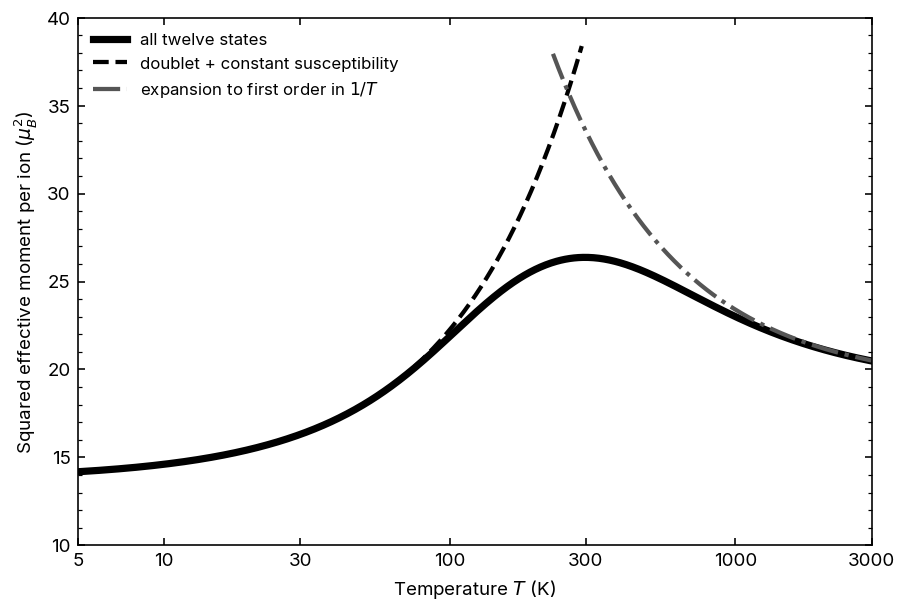

The crossing of the dashed and dash-dotted curves near 260 K isn't the place to switch formulas. Go straight down from it to the solid curve: there the two approximations agree with each other and both overshoot the twelve-state result by more than a third. At 260 K, $k_BT\approx181\ \mathrm{cm^{-1}}$, while the first excited level of this model Co²⁺ ion (high spin, regular octahedron, spin-orbit coupling to first order) lies at $319\ \mathrm{cm^{-1}}$. That is too warm for one expansion and too cold for the other.

So which should you use? With $\mu_{\rm eff}^2=3k_BT\chi/\mu_B^2$, where $\chi$ is the susceptibility per ion:

**Cold, up to somewhat below 100 K: doublet plus constant susceptibility.** This is the best choice for extracting $g$. The dashed curve is a straight line in $T$, bent only by the logarithmic axis, and its intercept is $\tfrac34g^2$. Take the rise of the solid curve from 5 to 30 K, divide by 25 K, and extrapolate the last 5 K to zero. That removes about 0.4 and leaves an intercept near 13.8, so $g\approx4.29$. Treating the 5 K value as a plateau would give about 4.35.

The slope isn't caused by filling upper levels. Compare the solid curve at 5 and 100 K: even at the upper end of that large rise, only about 2% of the ions are excited. The field mixes the next level into the doublet, which adds a constant to $\chi$ and hence a term proportional to $T$ to $\mu_{\rm eff}^2$.

**Hot, from about 1000 K: expansion in $1/T$.** This is best for seeing where the curve is heading and why it comes down from above. The limit is

$$2\alpha^2+\tfrac{15}{4}g_e^2\approx19.1,$$

the value for uncorrelated orbital and spin moments, with $\alpha=-1.418$ the orbital factor of the ground triplet and $g_e=2.002$. Check the right edge: the solid curve still hasn't reached it at 3000 K. Spin-orbit coupling favours parallel orbital and spin moments, and that preference fades only as $1/T$.

Use this branch as a check on the algebra, not as a prediction for a hot compound. The next quartet level, about $7000\ \mathrm{cm^{-1}}$ up, is left out, and at 3000 K $k_BT$ is already about $2100\ \mathrm{cm^{-1}}$.

**In between: all twelve states.** Room temperature falls almost on the maximum, where neither shortcut works. A nearly flat $\mu_{\rm eff}^2$ there doesn't mean a simple Curie ion: the growing field-mixing term has been overtaken by thermal population and the loss of spin-orbital correlation, and the two trends balance.

To calculate this model ion's curve from helium temperature to 300 K, then, don't switch formulas at all: evaluate the twelve-state expression throughout, and use the low-temperature line to check its intercept and initial slope.